# How far atomic hydrogen reaches into a narrow gap

Dear colleague,

The reach of atomic hydrogen between a Ru-capped mirror and a quartz wall follows from one balance: what diffuses along the gap must replace what the two walls remove. For small loss probabilities $\gamma_1$ and $\gamma_2$ and weak gradients across the gap, the atom density decays over

$$L_0=\sqrt{\frac{4Dh}{(\gamma_1+\gamma_2)\,\bar v}} .$$

Here $h$ is the gap height, $D$ the diffusivity of the atoms in the background gas, and $\bar v$ their mean thermal speed. Below I derive this length, its first corrections, and the cleaning reach that it sets.

## 1. Premises and conventions

Let $x$ run along the gap from its open end, and let $z$ run across it. The mirror lies at $z=0$ and the quartz at $z=h$. Nothing depends on the third direction. The premises are these.

1. The hydrogen atoms are dilute in molecular hydrogen that is at rest and has uniform temperature $T$ and pressure. Their flux is $-D\nabla n$, with $n$ the atom density and $D$ constant.
2. The state is steady, and atoms are neither created nor lost in the gas inside the gap.
3. An atom that strikes wall $i$ is lost with probability $\gamma_i$, whatever its speed and angle. Otherwise it returns to the gas as an atom. Both $\gamma_i$ are uniform along their walls and small compared with 1, and at least one is positive.
4. The length $\ell=3D/\bar v$, which serves as the mean free path, is small compared with $h$. The velocity distribution is taken as a Maxwellian plus a part proportional to the cosine of the direction angle, up to the walls.

For atoms of mass $m$ the Maxwellian gives

$$\bar v=\sqrt{\frac{8k_BT}{\pi m}} .$$

## 2. What a wall removes

Take a point beside a wall, and let $\mu$ be the cosine of the angle between an atom's velocity and the normal pointing into the wall. By premise 4 the distribution has the form

$$f=n\,F(v)\,[1+A(v)\,\mu],$$

where $F$ is the normalised Maxwellian. A density gradient parallel to the wall adds a term proportional to a velocity component along the wall. That term drops out of the normal flux on integration over the azimuth.

The flux arriving at the wall comes from $0<\mu<1$. Angular averaging carries a weight $\tfrac12 d\mu$, so

$$J_{\rm in}=n\bar v\int_0^1\frac{\mu}{2}\,d\mu+n\langle vA\rangle\int_0^1\frac{\mu^2}{2}\,d\mu
=\frac{n\bar v}{4}+\frac{n\langle vA\rangle}{6}.$$

The returning flux comes from $-1<\mu<0$. Its size is

$$J_{\rm out}=\frac{n\bar v}{4}-\frac{n\langle vA\rangle}{6}.$$

The net flux into the wall is therefore $\Gamma=J_{\rm in}-J_{\rm out}=n\langle vA\rangle/3$, and the arriving flux can be written as

$$J_{\rm in}=\frac{n\bar v}{4}+\frac{\Gamma}{2}.$$

By premise 3 the net flux is also the lost part of the arriving flux, $\Gamma=\gamma_iJ_{\rm in}$. Eliminating $J_{\rm in}$ gives

$$\Gamma=s_i\,n,\qquad s_i=\frac{\gamma_i\bar v}{4\,(1-\gamma_i/2)} .$$

The quantity $s_i$ is a velocity, the loss speed of wall $i$. To first order in $\gamma_i$ it equals $\gamma_i\bar v/4$. The factor 4 in $L_0$ comes from here.

## 3. The balance along the gap

In the steady state without gas-phase loss, $D(\partial_x^2n+\partial_z^2n)=0$. At the mirror the flux into the wall points along $-z$, and at the quartz it points along $+z$. The wall conditions are thus

$$D\,\partial_zn\big|_{z=0}=s_1n(x,0),\qquad -D\,\partial_zn\big|_{z=h}=s_2n(x,h).$$

Define the mean density across the gap as $N(x)=\frac1h\int_0^hn\,dz$. Integrating the diffusion equation over $z$ and inserting the wall conditions gives

$$Dh\,\frac{d^2N}{dx^2}=s_1n(x,0)+s_2n(x,h).$$

This equation contains no approximation beyond the premises. It is not yet closed, because it needs the densities at the walls.

The wall conditions show when the wall densities may be replaced by $N$. At wall $i$, the gradient times the gap height, divided by the density, has the size

$$b_i=\frac{s_ih}{D}.$$

If both $b_i$ are small compared with 1, the density is nearly uniform across the gap. Section 4 proves this for the solution that survives away from the entrance. Setting both wall densities equal to $N$, and $s_i=\gamma_i\bar v/4$, gives

$$\frac{d^2N}{dx^2}=\frac{(\gamma_1+\gamma_2)\bar v}{4Dh}\,N=\frac{N}{L_0^2}.$$

In a long gap fed at $x=0$ with mean density $N_0$, the bounded solution is $N=N_0e^{-x/L_0}$. This is the stated result.

The total loss provides a check on the balance. Per unit width, the walls remove

$$\int_0^\infty\frac{(\gamma_1+\gamma_2)\bar v}{4}\,N\,dx=\frac{(\gamma_1+\gamma_2)\bar v}{4}\,N_0L_0=\frac{DhN_0}{L_0},$$

which is the diffusive supply through the entrance, $-Dh\,N'(0)$.

## 4. Why the averaged density suffices

The full two-dimensional problem can be solved by separation. Put $\zeta=z/h$ and try $n=X(x)f(\zeta)$. Then $-f''=\kappa f$ with

$$f'(0)=b_1f(0),\qquad f'(1)=-b_2f(1).$$

Multiplying by $f$ and integrating by parts gives

$$\kappa\int_0^1f^2d\zeta=\int_0^1f'^2d\zeta+b_1f(0)^2+b_2f(1)^2 .$$

The right side is positive, since a constant $f$ still leaves a positive wall term. So $\kappa=y^2$ with $y>0$, and the factor in $x$ that stays bounded is $e^{-yx/h}$. Each mode has the decay length $h/y$.

The condition at the mirror is met by

$$f=\cos(y\zeta-\varphi_1),\qquad \varphi_i=\arctan\frac{b_i}{y}.$$

The condition at the quartz then reads $y\tan(y-\varphi_1)=b_2$. Its solutions satisfy

$$y=\arctan\frac{b_1}{y}+\arctan\frac{b_2}{y}+j\pi,\qquad j=0,1,2,\dots$$

For each $j$ the left side rises with $y$ while the right side falls, so there is one root $y_j$. Three consequences follow.

**The lowest mode is the one that reaches deep.** For $j\ge1$ the arctangents are not both zero, so $y_j>j\pi$. All higher modes therefore decay over lengths shorter than $h/\pi$. By the Sturm–Liouville theorem the modes form a complete orthogonal set, so any square-integrable density profile at the entrance can be expanded in them. What remains far inside is the mode $j=0$, provided its amplitude is not zero.

**Its profile is nearly flat.** In the lowest mode the argument of the cosine runs from $-\varphi_1$ to $\varphi_2$. Both angles lie below $\pi/2$, so the density is positive throughout. Its largest value across the gap is 1, in units of the mode's amplitude, and its value at wall $i$ is

$$\cos\varphi_i=\left(1+\frac{b_i^2}{y_0^2}\right)^{-1/2}.$$

Since $y_0^2$ tends to $b_1+b_2$ for small $b_i$, as shown next, the departure from 1 is of first order in the $b_i$.

**Its decay length has a lower bound and a simple correction.** Because $\arctan t\le t$ for $t\ge0$, the root condition gives $y_0^2\le b_1+b_2$. Hence the decay length $L=h/y_0$ obeys

$$L\ge\frac{h}{\sqrt{b_1+b_2}}=\sqrt{\frac{Dh}{s_1+s_2}} .$$

The physical reason is that the density sags at an absorbing wall, which lowers the loss below its value for a uniform profile.

For the correction, use $\arctan t=t-t^3/3+\dots$ in the root condition and multiply by $y_0$:

$$y_0^2=b_1+b_2-\frac{b_1^3+b_2^3}{3y_0^2}+\dots$$

In the last term $y_0^2$ may be replaced by $b_1+b_2$. The sum of cubes contains that factor, so

$$y_0^2=b_1+b_2-\frac{b_1^2-b_1b_2+b_2^2}{3}+\dots$$

with the omitted terms of third order in the $b_i$.

It remains to restore the factor $1/(1-\gamma_i/2)$ in the loss speeds. Let $\beta_i=\gamma_i\bar vh/(4D)$, so that $b_i=\beta_i(1+\gamma_i/2+\dots)$. Expanding $L=h/y_0$ gives

$$\frac{L}{L_0}=1+\frac{\beta_1^2-\beta_1\beta_2+\beta_2^2}{6(\beta_1+\beta_2)}-\frac{\gamma_1^2+\gamma_2^2}{4(\gamma_1+\gamma_2)}+\dots$$

The first correction comes from the gradient across the gap and lengthens the reach. The second comes from the one-sided velocity distribution at the walls and shortens it. Both vanish when the $\beta_i$ and $\gamma_i$ tend to zero, and $L$ then tends to $L_0$.

The two requirements on the gap height can now be put together. With $\ell=3D/\bar v$,

$$\beta_i=\frac34\,\frac{\gamma_ih}{\ell}.$$

Diffusion across the gap requires $h\gg\ell$, while a flat profile requires $h\ll\ell/\gamma_i$ for both walls. Small loss probabilities leave room between these limits.

## 5. The entrance

Suppose the density at $x=0$ is uniform across the gap and equal to $n_0$. Orthogonality gives the lowest mode the amplitude $n_0\int f\,d\zeta/\int f^2d\zeta$, with $f$ the profile for $j=0$. Its mean density at the entrance is then $w\,n_0$, where

$$w=\frac{\left(\int_0^1f\,d\zeta\right)^2}{\int_0^1f^2\,d\zeta}\le1 .$$

The bound is the Cauchy–Schwarz inequality. The difference $1-w$ is the variance of $f$ divided by its mean square. As $f$ varies by an amount of first order in the $b_i$, this difference is of second order. A uniform supply therefore feeds the lowest mode almost completely when the $b_i$ are small.

## 6. From decay length to cleaning reach

Let the cleaning task require a minimum flux of atoms arriving at the mirror. Let $r>1$ be the ratio of the arriving flux at the entrance to that minimum. In the lowest mode, the ratio of wall density to mean density does not depend on $x$, so the arriving flux decays with the same length as $N$. In a long gap the requirement is met down to the depth

$$X_\infty=L\ln r .$$

A gap of finite length $W$ whose end face removes no atoms has $N'(W)=0$. With the same decay length, the solution is

$$N=N_0\,\frac{\cosh[(W-x)/L]}{\cosh(W/L)} .$$

The weakest point is the closed end, where $N=N_0/\cosh(W/L)$. The whole mirror meets the requirement if

$$W\le X_{\rm c}=L\,\operatorname{arcosh}r=L\ln\!\left(r+\sqrt{r^2-1}\right).$$

Since the square root is smaller than $r$, the closed end extends the reach by less than $L\ln2$. By symmetry, a gap fed equally from both ends can have twice the length $X_{\rm c}$.

The formula for $L_0$ also shows what the quartz contributes. If the facing wall had the mirror's own loss probability $\gamma_1$, the sum in the denominator would be $2\gamma_1$. Replacing that wall by quartz with $\gamma_2<\gamma_1$ multiplies $L_0$ by

$$G=\sqrt{\frac{2\gamma_1}{\gamma_1+\gamma_2}}\le\sqrt2 .$$

To leading order, even a facing wall without any loss gains only the factor $\sqrt2$, because the mirror itself continues to remove atoms. To leading order, the fraction of the entering atoms lost at the mirror is $\gamma_1/(\gamma_1+\gamma_2)$.

At fixed $D$, $\gamma_i$ and $T$, $L_0$ grows as $\sqrt h$. Doubling $L_0$ by geometry alone therefore takes four times the gap height, and the $\beta_i$ rise by the same factor of four.

## 7. A numerical illustration

Consider a model gap of height 2 mm between a Ru-capped mirror and a quartz wall, at 300 K. The mass of a hydrogen atom is 1.008 amu. I assume a diffusivity $D$ of 0.1 m²/s, a loss probability $\gamma_1$ of 0.01 for the mirror, and $\gamma_2$ of 0.0005 for the quartz. These three values are model parameters, so the results below belong to the model and are not measured properties of either material. The arriving flux at the entrance is set at 10 times the required minimum.

| Quantity | Value |
|---|---|
| Mean speed $\bar v$ | 2510 m/s |
| Length $\ell=3D/\bar v$ | 0.120 mm |
| Mirror parameter $\beta_1$ | 0.126 |
| Quartz parameter $\beta_2$ | 0.00628 |
| Decay length $L_0$ | 5.51 mm |
| Decay length $L=h/y_0$ of the lowest mode | 5.60 mm |

The gap is 16.7 times as high as $\ell$, and both $\beta_i$ are below 1. The decay length from the root condition exceeds $L_0$ by 1.7%. In the lowest mode, the density at the mirror is 0.943 of the largest density across the gap. A uniform supply gives that mode a fraction $w$ of 0.9997 of the mean entrance density, and all other modes decay over less than 0.637 mm.

The two decay lengths nearly coincide in narrow gaps, including the model gap, and separate as the gap grows higher, with $L$ above $L_0$. They are plotted against the gap height $h$, with $T$ held at 300 K, $D$ at 0.1 m²/s, $\gamma_1$ at 0.01 and $\gamma_2$ at 0.0005.

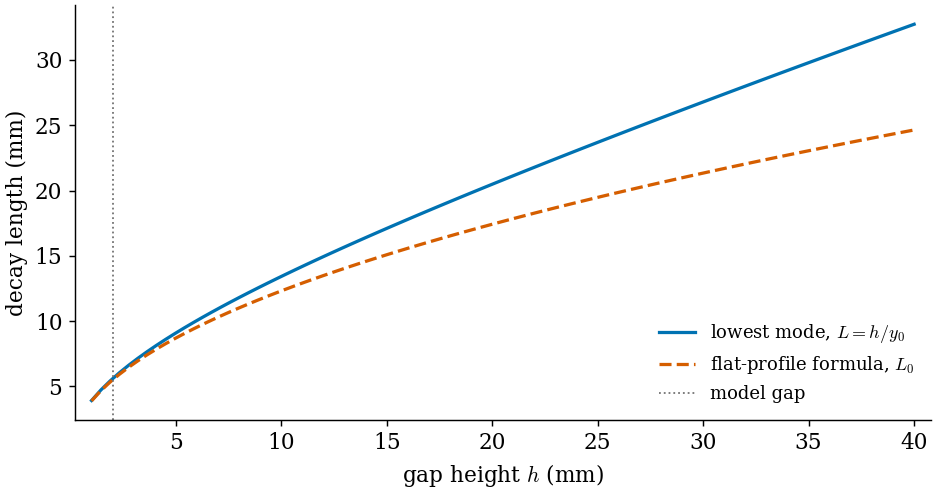

With $L_0$ as the decay length, the required flux is maintained to a depth of 12.7 mm in a long gap. With a loss-free closed end, the whole mirror is served up to a gap length of 16.5 mm. To leading order, the quartz lengthens the decay by a factor of 1.38 over a facing wall with the mirror's loss probability, and the mirror takes 95.2% of the atoms that enter.